Nonlinear roughness coefficient and scallop decay from an orientation-dependent etch rate

STATEMENT

A solid fills the region z < h(x,t) below an etchant. Its surface recedes along its normal at the rate R(θ), where θ is the tilt from the reference orientation and tan θ = h_x. Subscripts x and t denote partial derivatives, primes on R denote derivatives with respect to θ in radians, and R₀, R₀′, R₀″ are the values at θ = 0.

(a) To second order in the slope,

h_t = −R₀ − R₀′ h_x − (G/2) h_x², with G = R₀ + R₀″. (1)

The linear term moves the pattern sideways at the velocity R₀′. It vanishes if R is stationary at the reference orientation. In the notation h_t = −R₀ + (λ/2) h_x², the nonlinear roughness coefficient is λ = −G.

(b) Let G > 0, and let the initial profile be periodic with one deepest point per period D. At late times each pit becomes a parabola with curvature 1/(Gt). Neighbouring parabolas meet in sharp ridges, whose height above the pit bottoms is

H(t) → D²/(8Gt). (2)

The arrow means that the ratio of the two sides tends to 1 as t → ∞. The initial depth and the initial shape of the pits drop out of this limit.

(c) If the pits are parabolic from the start, with depth H₀, then for all t ≥ 0

H(t) = D²/[8G(t + t₀)], t₀ = D²/(8GH₀). (3)

PREMISES

1. The profile is uniform along y. A pit is therefore a trough seen in cross-section, and R(θ) is the rate for normals in the xz plane.
2. R depends on orientation alone and is twice continuously differentiable near θ = 0.
3. Slopes are small, and the rate law is cut off after the second order in h_x.
4. Corners are treated as the limit of a weakly smoothed surface: a term ν h_xx with constant ν > 0 is added to the right side of (1), and ν → 0 is taken at the end.
5. The initial profile is continuous and bounded.

PROOF OF (a)

In a time dt the surface moves a distance R dt along its normal. The normal makes the angle θ with the z axis, so at fixed x the surface drops by R dt/cos θ. Since 1/cos θ = √(1 + h_x²),

h_t = −F(h_x), F(p) = R(arctan p) √(1 + p²). (4)

With p = tan θ, dθ/dp = cos²θ. The product rule gives

F′(p) = R′(θ) cos θ + R(θ) sin θ.

Differentiating once more with respect to θ and multiplying by dθ/dp gives

F″(p) = [R″ cos θ − R′ sin θ + R′ sin θ + R cos θ] cos²θ = (R + R″) cos³θ. (5)

The two terms in R′ cancel. At p = 0 these results are F = R₀, F′ = R₀′ and F″ = R₀ + R₀″ = G. Taylor's theorem then gives F(p) = R₀ + R₀′p + (G/2)p² up to terms of higher order than p², which is (1).

The part R₀ of G comes from the geometry of normal motion: it remains when the rate is isotropic. The part R₀″ comes from the anisotropy.

REDUCTION TO A SINGLE EQUATION

Define u = h + R₀t and the moving coordinate X = x − R₀′t. At fixed X the time derivative of u is u_t + R₀′u_x, so the constant and linear terms both disappear from (1). Writing x for X from here on, and including the smoothing of premise 4,

u_t + (G/2) u_x² = ν u_xx, u(x,0) = u₀(x). (6)

SOLUTION FOR G > 0

Put k = G/(2ν) and φ = exp(−ku), so that u = −(1/k) ln φ. Then

u_t = −φ_t/(kφ), u_x = −φ_x/(kφ), u_xx = −φ_xx/(kφ) + φ_x²/(kφ²).

In (6) the quadratic term on the left is Gφ_x²/(2k²φ²) = νφ_x²/(kφ²). It cancels the last part of ν u_xx. What remains is the diffusion equation φ_t = νφ_xx. Its bounded solution is the initial function spread by the Gaussian kernel:

φ(x,t) = (4πνt)^(−1/2) ∫ exp[−kE(y)] dy,
E(y) = u₀(y) + (x − y)²/(2Gt). (7)

The integral runs over all y. The quadratic term in E follows from (x − y)²/(4νt) = k(x − y)²/(2Gt).

Let E* be the minimum of E for given x and t. It exists because E is continuous and grows without bound as |y| → ∞. Two bounds fix the limit ν → 0.

Lower bound on φ. For any ε > 0 there is an interval of some width w > 0 on which E < E* + ε. Hence

φ exp(kE*) ≥ w exp(−kε)/√(4πνt).

Upper bound on φ. Let m be the greatest lower bound of u₀, and let b = E* − m ≥ 0. Then E − E* ≥ (x − y)²/(2Gt) − b. Where (x − y)² ≥ L² = 4Gtb, the right side is at least (x − y)²/(4Gt). Elsewhere E − E* ≥ 0. Integrating over the two regions gives

φ exp(kE*) ≤ 2L/√(4πνt) + √2.

Take −(1/k) ln of both bounds. As ν → 0, 1/k tends to zero in proportion to ν, while the logarithms of the prefactors grow at most as |ln ν|. Their products with 1/k vanish. Thus u lies between E* and E* + ε in the limit, for every ε > 0, and

u(x,t) = min over y of [u₀(y) + (x − y)²/(2Gt)]. (8)

The surface is the lower envelope of upward-opening parabolas, one from each point of the initial profile. Where two branches of a lower envelope cross, the slope jumps downward as x increases. Such a corner is a ridge pointing into the etchant.

PROOF OF (b)

Let the deepest points lie at x = nD, with n an integer, and let u₀ = m there. Let d(x) be the distance from x to the nearest of these points, so that d ≤ D/2.

Upper bound on u. Choosing the nearest deepest point as y in (8) gives

u(x,t) − m ≤ d(x)²/(2Gt) ≤ D²/(8Gt). (9)

Lower bound on u. Let y* be a minimising point in (8). Both terms of E − m are non-negative, so (9) implies

u₀(y*) − m ≤ D²/(8Gt).

The right side tends to zero. Since u₀ is continuous and periodic with one deepest point per period, y* must approach the set of deepest points: d(y*) ≤ δ(t), with δ(t) → 0 and δ independent of x. The triangle inequality gives |x − y*| ≥ d(x) − δ(t). Therefore

u(x,t) − m ≥ [max(0, d(x) − δ(t))]²/(2Gt). (10)

Together, (9) and (10) give

2Gt [u(x,t) − m] → d(x)², uniformly in x. (11)

This is a row of parabolas with second derivative 1/(Gt) in the unscaled profile. They meet midway between the deepest points, at d = D/2. By (8), u = m at x = nD for every t, so the pit bottoms recede at R₀ in h. The ridge height above them tends to (D/2)²/(2Gt) = D²/(8Gt), which is (2). By (9), this expression is also an upper bound on the height at every t > 0.

PROOF OF (c)

Parabolic pits of depth H₀ have u₀ − m = 4H₀d²/D² = d²/(2Gt₀), with t₀ as in (3). This initial profile is the lower envelope of the parabolas (y − nD)²/(2Gt₀). The minima over n and y in (8) may be taken in either order. For n = 0 the quantity to be minimised over y is

y²/(2Gt₀) + (x − y)²/(2Gt).

Its derivative vanishes at y = xt₀/(t + t₀). Its second derivative is positive, so this is the minimum, with the value x²/[2G(t + t₀)]. The other n give the same parabola displaced by nD. Taking the minimum over n and setting x = D/2 gives (3).

CONSEQUENCES

Root-mean-square roughness. For a parabolic scallop u − m = 4Hx²/D² on −D/2 ≤ x ≤ D/2. The mean is H/3 and the mean square is H²/5. The variance is H²/5 − H²/9 = 4H²/45, so the rms roughness about the mean is 2H/(3√5).

Etch time for a target height. Solving (3) for the time at which the height has fallen from H₀ to H_f gives

t_f = [D²/(8G)] (1/H_f − 1/H₀). (12)

The pit bottoms recede by R₀t_f during this time.

Unequal pits. Suppose that on some stretch of surface the minimum in (8) is supplied by two pit bottoms, at y₁ < y₂ with levels m₁ and m₂. Equating their parabolas places the ridge at

x_r = (y₁ + y₂)/2 + Gt(m₂ − m₁)/(y₂ − y₁). (13)

The ridge moves toward the shallower pit, so the deeper pit widens at its neighbour's expense. With equal levels the ridge stays midway.

Negative coefficient. If G < 0, the function −u obeys (6) with G replaced by |G|. The profile is then inverted: rounded hills meet in sharp valleys, and the height law holds with |G|.

NUMERICAL ILLUSTRATION

Consider a model surface for Si(100) with shallow pits in 40 wt% KOH at 80 °C. The model takes an assumed rate function R(θ) = R₀ + (K/2) sin²θ, with assumed values R₀ = 20 nm/s and K = 180 nm/s. It is stationary at θ = 0 and has R₀″ = K, so

G = R₀ + K = 200 nm/s.

The pits are parabolic troughs with spacing D = 20000 nm and initial depth H₀ = 500 nm. Equation (3) gives t₀ = 500 s. After etching for t = 1800 s:

Ridge height from (3): 109 nm
Rms roughness, 2H/(3√5): 32.4 nm
Late-time expression D²/(8Gt): 139 nm
Recession of the pit bottoms, R₀t: 36000 nm

The late-time expression lies above the height from (3), as the bound (9) requires.

Etch time t is the varied quantity in the plot of the ridge height from (3), drawn for three initial depths H₀ with D = 20000 nm and G = 200 nm/s held fixed, together with the late-time expression. The curves start at different heights and merge from below into the late-time line, so the initial depth is gradually forgotten. The shallower the pits are at the start, the later their curve joins this line.

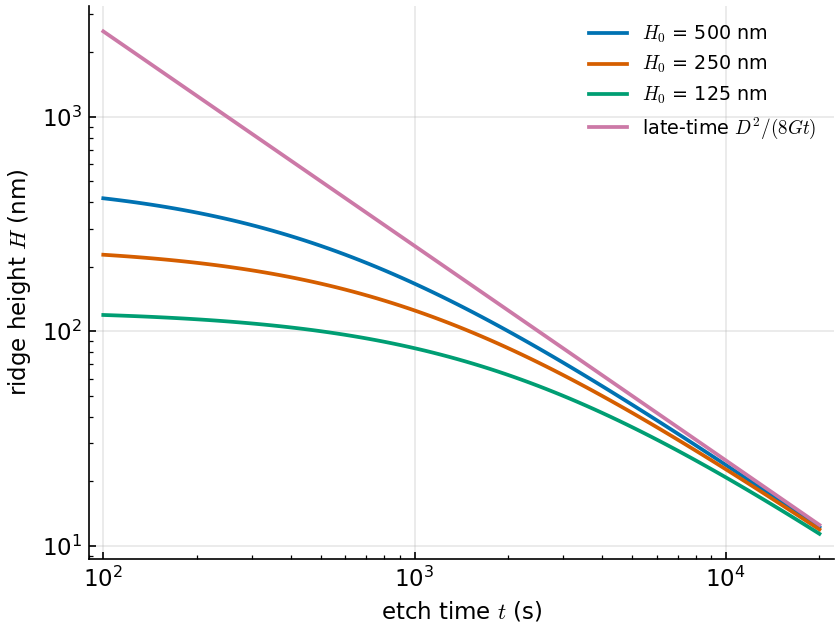

The steepest slope, 4H/D at the ridge, falls from 0.100 to 0.0217 during the etch. At the initial ridge slope, the slope-dependent part F(p) − R₀ of the full rate in (4) is 0.47% smaller than the quadratic term (G/2)p².

For a target ridge height of 100 nm, equation (12) gives an etch time of 2000 s, during which the pit bottoms recede by 40000 nm. These figures belong to the model with its assumed rate function.